Electrons trapped in a semiconductor film sit in tail states, whose number grows exponentially towards the band edge. In this model of a thin-film transistor, with values close to those of an organic semiconductor, the number grows by a factor $e$ every 45 meV.

At 300 K, the chance that a state is filled drops above the Fermi level, eventually by a factor $e$ every 26 meV. Multiply the two and you get the hump in panel (a). Its right flank falls slowly, because the growing number of states works against the falling occupation:

$$\frac{1}{26\ \text{meV}}-\frac{1}{45\ \text{meV}}\approx\frac{1}{61\ \text{meV}}$$

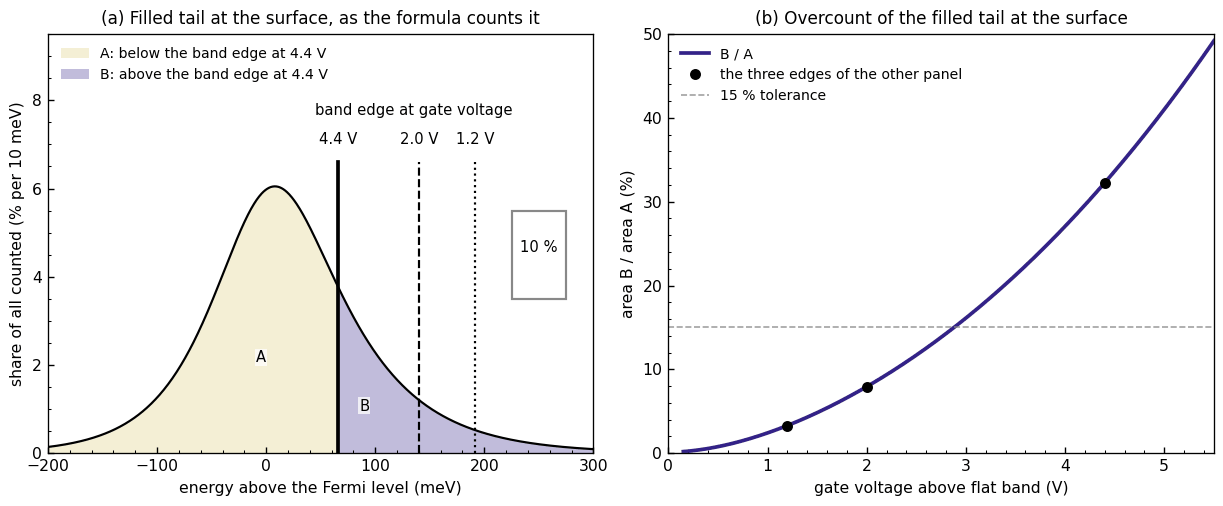

The simple formula adds up the whole hump. But the tail ends at the band edge, so everything to the right of the edge is counted without existing. For the solid line, that is area B.

You can estimate the error at 2.0 V yourself. An exponential flank has an area equal to its starting height times its decay length. Read the curve's height at the dashed line and multiply by 6.1, the decay length in steps of 10 meV. This gives just over 7 % of the count. Divided by the remaining 93 % or so, it is an overcount of about 8 %, where the middle dot sits in panel (b).

Raising the gate voltage brings the Fermi level at the surface closer to the band edge, so in panel (a) the edge moves left, into the thicker part of the hump. Compare the gaps between the three edges: the last 2.4 V move the edge only about one and a half times as far as the 0.8 V before them. Near the edge, a small shift already fills many states, and so takes up a lot of gate charge. The error therefore climbs steadily instead of exploding.

If you accept a 15 % overcount, the formula is good enough from the start of the curve, near 0.15 V, to about 2.9 V. This is the strictest test within the film: deeper in, the Fermi level lies further below the edge, and the overcount is smaller.

The run behind this took 0.05 s of wall time on one thread of Intel Xeon at 2.3 GHz. The host was shared with other jobs, which can slow a run.
